# The dipole-induced-dipole polarisability of a molecular pair

## Premises and conventions

Two molecules in an electric field polarise each other, because each feels the field of the dipole induced in its partner. The polarisability of the pair therefore differs from the sum of the separate polarisabilities and depends on the direction of the field. The model is defined by three premises.

1. Each molecule is a point without charge or permanent multipole moment. It acquires a point dipole proportional to the field at its position, with a positive, isotropic polarisability that is independent of the distance to its partner.
2. The two points are held in vacuum at a separation $r$. The unit vector $\mathbf u$ points from molecule 1 to molecule 2.
3. The applied field $\mathbf E$ is static and uniform, and the molecules interact through the electrostatic fields of their induced dipoles.

Fields and dipoles are in SI units. Polarisabilities are given as volumes, that is, as SI polarisabilities divided by $4\pi\varepsilon_0$. A dipole $\mathbf p$ is represented by $\mathbf m=\mathbf p/4\pi\varepsilon_0$, so that molecule $i$, with polarisability volume $a_i$, responds to a local field according to $\mathbf m_i=a_i\mathbf E_{\mathrm{loc},i}$. The pair polarisability tensor $\boldsymbol\alpha$ is defined by

$$\mathbf m_1+\mathbf m_2=\boldsymbol\alpha\,\mathbf E .$$

The unit tensor is written $\mathbf 1$.

## The result

**Silberstein's formulas.** Under premises 1 to 3 the pair has the polarisabilities

$$\alpha_\parallel=\frac{a_1+a_2+4a_1a_2/r^3}{1-4a_1a_2/r^6},\qquad \alpha_\perp=\frac{a_1+a_2-2a_1a_2/r^3}{1-a_1a_2/r^6}\tag{1}$$

along and across its axis. They describe a stable state for

$$r>r_c=(4a_1a_2)^{1/6},\tag{2}$$

and $\alpha_\parallel$ diverges as $r$ decreases to $r_c$.

The mean polarisability $\bar\alpha$, the anisotropy $\gamma$ and the mean increment $\delta$ are defined by

$$\bar\alpha=\tfrac13(\alpha_\parallel+2\alpha_\perp),\qquad \gamma=\alpha_\parallel-\alpha_\perp,\qquad \delta=\bar\alpha-a_1-a_2 .$$

Their expansions in inverse powers of the separation begin with

$$\gamma=\frac{6a_1a_2}{r^3}+\frac{3a_1a_2(a_1+a_2)}{r^6}+O(r^{-9}),\qquad \delta=\frac{2a_1a_2(a_1+a_2)}{r^6}+O(r^{-9}).\tag{3}$$

For like partners, $a_1=a_2=a$, these become

$$\gamma=\frac{6a^2}{r^3}+\frac{6a^3}{r^6}+O(r^{-9}),\qquad \delta=\frac{4a^3}{r^6}+O(r^{-9}),\tag{4}$$

and the divergence lies at $r^3=2a$.

Problems 1 to 6 prove these statements and give the orientational averages. Problem 7 sums the increment over the partners in a gas, and Problem 8 applies the results to a model of the H₂–CH₄ pair.

## Problem 1. The field of one dipole at its partner

Show that a dipole $\mathbf m$ on either molecule produces the field $\mathbf T\mathbf m$ at the other, where

$$\mathbf T=\frac{3\,\mathbf u\mathbf u^{\mathsf T}-\mathbf 1}{r^3},\tag{5}$$

and that $\mathbf T$ has the eigenvalues $t_\parallel=2/r^3$ along the axis and $t_\perp=-1/r^3$ across it.

**Solution.** At a displacement $\mathbf R$ from a point dipole the electrostatic potential is $V=\mathbf m\cdot\mathbf R/R^3$; the factor $4\pi\varepsilon_0$ is contained in $\mathbf m$. With $\nabla(\mathbf m\cdot\mathbf R)=\mathbf m$ and $\nabla R^{-3}=-3\mathbf R/R^5$, the field is

$$-\nabla V=\frac{3(\mathbf m\cdot\mathbf R)\,\mathbf R}{R^5}-\frac{\mathbf m}{R^3}.$$

The displacement is $\mathbf R=r\mathbf u$ from molecule 1 to molecule 2 and $\mathbf R=-r\mathbf u$ in the reverse direction. The field is even in $\mathbf R$, so the same tensor (5) serves for both.

Acting on the axis vector gives $\mathbf T\mathbf u=(3-1)\mathbf u/r^3=2\mathbf u/r^3$. For any vector $\mathbf v$ perpendicular to the axis, $\mathbf u^{\mathsf T}\mathbf v=0$ and $\mathbf T\mathbf v=-\mathbf v/r^3$. An axial dipole thus produces a field at its partner in its own direction, and a transverse dipole produces an opposing field of half that magnitude. The transverse eigenvalue occurs twice, so the trace $t_\parallel+2t_\perp$ vanishes.

## Problem 2. The self-consistent dipoles

Let $\mathbf E$ lie along an eigenvector of $\mathbf T$ with eigenvalue $t$, and let $t^2a_1a_2\neq1$. Show that the induced dipoles are

$$m_1=\frac{a_1(1+ta_2)}{1-t^2a_1a_2}\,E,\qquad m_2=\frac{a_2(1+ta_1)}{1-t^2a_1a_2}\,E,\tag{6}$$

and deduce Silberstein's formulas (1).

**Solution.** The local field at each molecule is the applied field plus the field of the partner:

$$\mathbf m_1=a_1(\mathbf E+\mathbf T\mathbf m_2),\qquad \mathbf m_2=a_2(\mathbf E+\mathbf T\mathbf m_1).$$

Since $a_1$ and $a_2$ are scalars, these six equations separate in the principal axes of $\mathbf T$ into three independent sets of two. The set for the direction of the field is

$$m_1=a_1(E+tm_2),\qquad m_2=a_2(E+tm_1).\tag{7}$$

Substitution of the second equation into the first gives

$$m_1\,(1-t^2a_1a_2)=a_1(1+ta_2)E ,$$

which is the first of equations (6). The second follows by exchanging the labels. Their sum, divided by $E$, is the principal polarisability

$$\alpha(t)=\frac{a_1+a_2+2ta_1a_2}{1-t^2a_1a_2}.$$

Putting $t=2/r^3$ gives $\alpha_\parallel$, and putting $t=-1/r^3$ gives $\alpha_\perp$, as stated in (1).

A field of arbitrary direction has the axial part $\mathbf u\mathbf u^{\mathsf T}\mathbf E$ and the transverse part $(\mathbf 1-\mathbf u\mathbf u^{\mathsf T})\mathbf E$. The equations are linear, so the two responses add, and

$$\boldsymbol\alpha=\alpha_\perp\mathbf 1+\gamma\,\mathbf u\mathbf u^{\mathsf T}.\tag{8}$$

The following problems use the abbreviations

$$s=a_1+a_2,\qquad g=\sqrt{a_1a_2},\qquad x=\frac{g}{r^3}.$$

Here $x$ is a dimensionless coupling strength, and $s\ge2g$ because $s-2g=(\sqrt{a_1}-\sqrt{a_2})^2$. In these terms (1) reads

$$\alpha_\parallel=\frac{s+4gx}{1-4x^2},\qquad \alpha_\perp=\frac{s-2gx}{1-x^2}.\tag{9}$$

## Problem 3. Stability and the divergence

Show that the dipoles (6) minimise the energy for $r>r_c$, that the energy has no minimum for $r<r_c$, and that $\alpha_\parallel$ diverges at $r_c$.

**Solution.** The work needed to create a dipole in an isolated molecule is $4\pi\varepsilon_0\,m_i^2/2a_i$. Adding the interaction of the two dipoles with each other and with the applied field gives, for one principal direction,

$$\frac{U}{4\pi\varepsilon_0}=\frac{m_1^2}{2a_1}+\frac{m_2^2}{2a_2}-t\,m_1m_2-E\,(m_1+m_2).$$

The total energy is the sum of three such expressions. The conditions $\partial U/\partial m_1=\partial U/\partial m_2=0$ reproduce (7), so the self-consistent dipoles make the energy stationary. The matrix of second derivatives of $U/4\pi\varepsilon_0$ is

$$\mathbf H=\begin{pmatrix}1/a_1&-t\\-t&1/a_2\end{pmatrix},\qquad \det\mathbf H=\frac{1-t^2a_1a_2}{a_1a_2}.$$

Its diagonal elements are positive, so it is positive definite when $t^2a_1a_2<1$. This requires $4x^2<1$ along the axis and $x^2<1$ across it. The axial condition is the stronger one, and the stable range is $x<\tfrac12$, which is (2).

For $x>\tfrac12$ the axial determinant is negative. One eigenvalue of $\mathbf H$ is then negative, and the energy decreases without bound along its eigenvector.

As $x$ rises to $\tfrac12$, the numerator of $\alpha_\parallel$ tends to $s+2g>0$ while the denominator $(1-2x)(1+2x)$ tends to zero. The divergence is a simple pole:

$$\lim_{x\to1/2}\,(1-2x)\,\alpha_\parallel=\tfrac12(s+2g).$$

The denominator of $\alpha_\perp$ vanishes at $x=1$, outside the stable range. Within that range both polarisabilities are positive, since $s\ge2g>2gx$.

At the minimum, multiplying the two stationarity conditions by $m_1$ and $m_2$ and adding shows that the quadratic terms of $U/4\pi\varepsilon_0$ sum to $\tfrac12E(m_1+m_2)$. The three directions together give

$$U_{\min}=-\tfrac12\,(4\pi\varepsilon_0)\,\mathbf E\cdot\boldsymbol\alpha\,\mathbf E .\tag{10}$$

## Problem 4. Averages over the orientation of the pair

Let the field point along the laboratory axis $Z$, and let all directions of $\mathbf u$ be equally probable at fixed $r$. Show that

$$\langle\boldsymbol\alpha\rangle=\bar\alpha\,\mathbf 1,\qquad \langle\alpha_{ZZ}^2\rangle=\bar\alpha^2+\tfrac{4}{45}\gamma^2,\qquad \langle\alpha_{XZ}^2\rangle=\tfrac1{15}\gamma^2 .\tag{11}$$

Find the depolarisation ratio $\rho$, defined as the mean square of the induced dipole along $X$ divided by that along $Z$.

**Solution.** Write $\mathbf u=(\sin\theta\cos\phi,\ \sin\theta\sin\phi,\ \cos\theta)$. Equation (8), with $\alpha_\perp=\bar\alpha-\gamma/3$, gives

$$\alpha_{ZZ}=\bar\alpha+\gamma\left(\cos^2\theta-\tfrac13\right),\qquad \alpha_{XZ}=\gamma\sin\theta\cos\theta\cos\phi .$$

For equally probable directions, $\cos\theta$ is uniform between $-1$ and $1$, and $\phi$ is uniform and independent of it. Hence $\langle\cos^2\theta\rangle=\tfrac13$, $\langle\cos^4\theta\rangle=\tfrac15$, $\langle\cos\phi\rangle=0$ and $\langle\cos^2\phi\rangle=\tfrac12$.

It follows that $\langle\alpha_{ZZ}\rangle=\bar\alpha$ and $\langle\alpha_{XZ}\rangle=0$. The laboratory axes were arbitrary, so $\langle\boldsymbol\alpha\rangle=\bar\alpha\,\mathbf 1$. In the square of $\alpha_{ZZ}$ the cross term averages to zero, and the remaining averages are

$$\left\langle\left(\cos^2\theta-\tfrac13\right)^2\right\rangle=\tfrac15-\tfrac29+\tfrac19=\tfrac4{45},$$

$$\langle\sin^2\theta\cos^2\theta\cos^2\phi\rangle=\tfrac12\left(\tfrac13-\tfrac15\right)=\tfrac1{15}.$$

This proves (11). The dipole components along $X$ and $Z$ are $\alpha_{XZ}E$ and $\alpha_{ZZ}E$, so

$$\rho=\frac{\langle\alpha_{XZ}^2\rangle}{\langle\alpha_{ZZ}^2\rangle}=\frac{3\gamma^2}{45\bar\alpha^2+4\gamma^2}.\tag{12}$$

Two uncoupled isotropic molecules have $\gamma=0$, so in this model the whole of $\rho$ arises from their interaction.

The uniform distribution also gives the linear response of a classical pair in thermal equilibrium. The energy (10) is quadratic in the field, so its Boltzmann factor changes the distribution of $\mathbf u$ at order $E^2$ and the mean dipole at order $E^3$. The term linear in the field is $\bar\alpha\,\mathbf E$.

## Problem 5. Anisotropy and mean increment

Show that in the stable range

$$\gamma=\frac{3x\,(2g+sx-4gx^2)}{(1-4x^2)(1-x^2)},\qquad \delta=\tfrac23\,x^2\,(2\alpha_\parallel+\alpha_\perp).\tag{13}$$

Derive the expansions (3), and show that every truncation of them is a lower bound.

**Solution.** Over the common denominator of the two expressions (9), the numerator of $\gamma$ is

$$(s+4gx)(1-x^2)-(s-2gx)(1-4x^2)=6gx+3sx^2-12gx^3 ,$$

which gives the first formula. For the second, multiply each of the expressions (9) by its denominator and rearrange:

$$\alpha_\parallel-s=4gx+4x^2\alpha_\parallel,\qquad \alpha_\perp-s=-2gx+x^2\alpha_\perp .$$

The increment $\delta$ is one third of the first equation plus two thirds of the second. The terms $4gx$ and $-2gx$ cancel, and the second formula of (13) remains. The cancelled terms are $2a_1a_2t_\parallel$ and $2a_1a_2t_\perp$, so the absence of an $r^{-3}$ term in $\delta$ is a consequence of the vanishing trace of $\mathbf T$.

For $x<\tfrac12$ both denominators in (9) can be expanded as convergent geometric series:

$$\alpha_\parallel=(s+4gx)\sum_{k=0}^\infty4^kx^{2k},\qquad \alpha_\perp=(s-2gx)\sum_{k=0}^\infty x^{2k}.$$

Their difference and their weighted mean give

$$\gamma=\sum_{k=0}^\infty\left[(4^k-1)\,s\,x^{2k}+(4^{k+1}+2)\,g\,x^{2k+1}\right]=6gx+3sx^2+18gx^3+\cdots,$$

$$\delta=\frac13\sum_{k=1}^\infty\left[(4^k+2)\,s\,x^{2k}+4(4^k-1)\,g\,x^{2k+1}\right]=2sx^2+4gx^3+\cdots .\tag{14}$$

With $gx=a_1a_2/r^3$ and $x^2=a_1a_2/r^6$ these are the expansions (3). No coefficient is negative. Therefore $\gamma$ and $\delta$ are positive, both decrease monotonically with increasing $r$, and every truncated series lies below the full value.

## Problem 6. Like partners and their relation to the unlike pair

Prove (4) and the position of the divergence for like partners. Then show that, at equal separation and in leading order, the anisotropy of an unlike pair is the geometric mean of the anisotropies of the two like pairs, while its mean increment is the corresponding geometric mean multiplied by $s/2g$.

**Solution.** For $a_1=a_2=a$ the abbreviations become $s=2a$, $g=a$ and $x=a/r^3$. A factor $1+2x$ cancels from $\alpha_\parallel$ in (9) and a factor $1-x$ from $\alpha_\perp$, leaving

$$\alpha_\parallel=\frac{2a}{1-2a/r^3},\qquad \alpha_\perp=\frac{2a}{1+a/r^3}.$$

The axial polarisability diverges at $r^3=2a$, in agreement with (2). The anisotropy and the mean increment are

$$\gamma=\frac{6ax}{(1-2x)(1+x)},\qquad \delta=\frac{4ax^2}{(1-2x)(1+x)}.$$

The reciprocal of the denominator is $1+x+3x^2+\cdots$. Thus $\gamma=6ax+6ax^2+\cdots$ and $\delta=4ax^2+\cdots$, which is (4).

Now label each pair by its partners. The leading anisotropies of the like pairs are $\gamma_{11}=6a_1^2/r^3$ and $\gamma_{22}=6a_2^2/r^3$. Their geometric mean is $6a_1a_2/r^3$, the leading term of $\gamma_{12}$.

The leading increments are $\delta_{11}=4a_1^3/r^6$ and $\delta_{22}=4a_2^3/r^6$, with the geometric mean $4g^3/r^6$. The unlike pair has the leading term $\delta_{12}=2g^2s/r^6$, so

$$\lim_{r\to\infty}\frac{\delta_{12}}{\sqrt{\delta_{11}\delta_{22}}}=\frac{s}{2g}=\frac{a_1+a_2}{2\sqrt{a_1a_2}} .\tag{15}$$

This ratio exceeds one whenever $a_1\ne a_2$.

## Problem 7. The increment summed over the partners in a gas

A molecule of kind 1 is surrounded by molecules of kind 2. Their number density is taken to be zero inside a sphere of radius $d>r_c$ and equal to a constant $n_2$ outside it. As a further premise, each partner forms an independent pair with the central molecule, and the increments $\boldsymbol\alpha-s\mathbf 1$ of these pairs add. Directions are averaged on each spherical shell before the shells are summed.

Show that the summed increment is $n_2J\,\mathbf 1$, where, with $x_d=g/d^3$,

$$J=\frac{8\pi g}{9}\left[s\left(\operatorname{artanh}2x_d+\operatorname{artanh}x_d\right)+g\ln\frac{1-x_d^2}{1-4x_d^2}\right].\tag{16}$$

**Solution.** A shell of thickness $dr$ contains on average $4\pi n_2r^2\,dr$ partners. By (11), each contributes $\delta\,\mathbf 1$ after the average over directions. Hence

$$J=4\pi\int_d^\infty\delta\,r^2\,dr .$$

The substitution $x=g/r^3$ gives $r^2\,dr=-g\,dx/3x^2$. The factor $x^2$ in the second formula of (13) cancels this denominator, and

$$J=\frac{8\pi g}{9}\int_0^{x_d}\left[\frac{2s+8gx}{1-4x^2}+\frac{s-2gx}{1-x^2}\right]dx .$$

The first fraction has the antiderivative $s\operatorname{artanh}2x-g\ln(1-4x^2)$, and the second has $s\operatorname{artanh}x+g\ln(1-x^2)$. Both vanish at $x=0$ and are finite at $x_d<\tfrac12$. Their sum at the upper limit gives (16).

Integrating the series (14) term by term gives

$$J=\frac{8\pi a_1a_2}{3d^3}\left(a_1+a_2+\frac{a_1a_2}{d^3}+\cdots\right).$$

All terms are positive, so the first one, $J_0=8\pi a_1a_2(a_1+a_2)/3d^3$, is a lower bound on $J$. The quantity $J$ has the dimension of a volume squared, and $n_2J$ is a polarisability volume.

## Problem 8. A model H₂–CH₄ pair

Represent H₂ (molecule 1) and CH₄ (molecule 2) by isotropic polarisable points obeying premises 1 to 3. Take the assumed polarisability volumes $a_1$ = 0.8 Å³ and $a_2$ = 2.6 Å³ and an assumed distance of closest approach $d$ = 3.5 Å. All results below belong to this model.

(a) Verify that the pair is stable at every allowed separation.

(b) Tabulate $\alpha_\parallel$, $\alpha_\perp$, $\gamma$, $\delta$ and $\rho$ at contact, $r=d$, and at 4, 5 and 7 Å.

(c) Find how the coupling changes each molecule's dipole at contact.

(d) Compare the leading terms of (3) with the closed forms at contact, and evaluate the ratio (15).

(e) Find the summed increment per H₂ molecule for a CH₄ number density $n_2$ = 2.5 × 10²⁰ cm⁻³.

**Solution.** (a) The parameters give $s$ = 3.4 Å³ and $g$ = 1.442 Å³. Equation (2) places the divergence at $r_c$ = 1.42 Å, which is smaller than $d$. The coupling strength is greatest at contact, where $x_d$ = 0.0336. This is below $\tfrac12$, so the pair is stable for all $r\ge d$.

(b) Equations (9), (13) and (12) give the following values.

| $r$ (Å) | $\alpha_\parallel$ (Å³) | $\alpha_\perp$ (Å³) | $\gamma$ (Å³) | $\delta$ (Å³) | $\rho$ |
|---|---|---|---|---|---|
| 3.5 | 3.610 | 3.307 | 0.304 | 0.00794 | 5.29 × 10⁻⁴ |
| 4 | 3.537 | 3.337 | 0.200 | 0.00352 | 2.31 × 10⁻⁴ |
| 5 | 3.468 | 3.367 | 0.101 | 9.14 × 10⁻⁴ | 5.91 × 10⁻⁵ |
| 7 | 3.424 | 3.388 | 0.0366 | 1.21 × 10⁻⁴ | 7.71 × 10⁻⁶ |

At contact the anisotropy is 8.93% of $s$, and the mean increment is 0.234% of $s$. The increment is the smaller of the two: it begins at second order in $x$, while the anisotropy begins at first order.

(c) By (6), the ratio of each dipole to its uncoupled value $a_iE$ is

$$\frac{m_1}{a_1E}=\frac{1+ta_2}{1-t^2a_1a_2},\qquad \frac{m_2}{a_2E}=\frac{1+ta_1}{1-t^2a_1a_2}.$$

For a field along the axis these ratios are 1.126 for H₂ and 1.042 for CH₄. For a field across the axis they are 0.940 and 0.982. In first order both molecules gain the same dipole $ta_1a_2E$. In both directions the relative change is larger for H₂, the less polarisable partner of the model.

(d) The leading term $6a_1a_2/d^3$ of the anisotropy is 0.291 Å³, which is 4.1% below the closed form. Including the $r^{-6}$ term reduces the shortfall to 0.35%. The leading term $2a_1a_2(a_1+a_2)/d^6$ of the mean increment is 0.00769 Å³, which is 3.1% below the closed form. All three truncations are lower bounds, as Problem 5 requires.

The closed forms (13) are compared with the leading terms of (3) in the figure, for $a_1$ = 0.8 Å³ and $a_2$ = 2.6 Å³, with the separation continued below contact towards $r_c$ = 1.42 Å. On the logarithmic axes the leading terms are straight lines of slopes $-3$ and $-6$, which lie just below the closed forms at all allowed separations, $r\ge$ 3.5 Å. At shorter distances the closed forms rise away from these lines and diverge at $r_c$, where the leading terms remain finite.

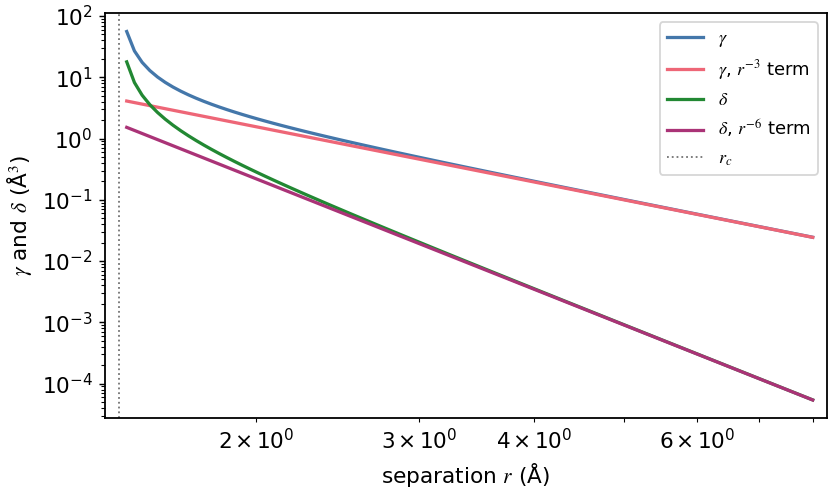

The ratio (15) is 1.18. At large separation the mean increment of the model H₂–CH₄ pair exceeds the geometric mean of the H₂–H₂ and CH₄–CH₄ increments by this factor.

(e) Equation (16) gives $J$ = 1.40 Å⁶, compared with the lower bound $J_0$ = 1.38 Å⁶. At the given density the H₂–CH₄ pairs add a polarisability volume $n_2J$ = 3.51 × 10⁻⁴ Å³ per H₂ molecule, which is 0.0438% of the polarisability assumed for an isolated H₂ molecule.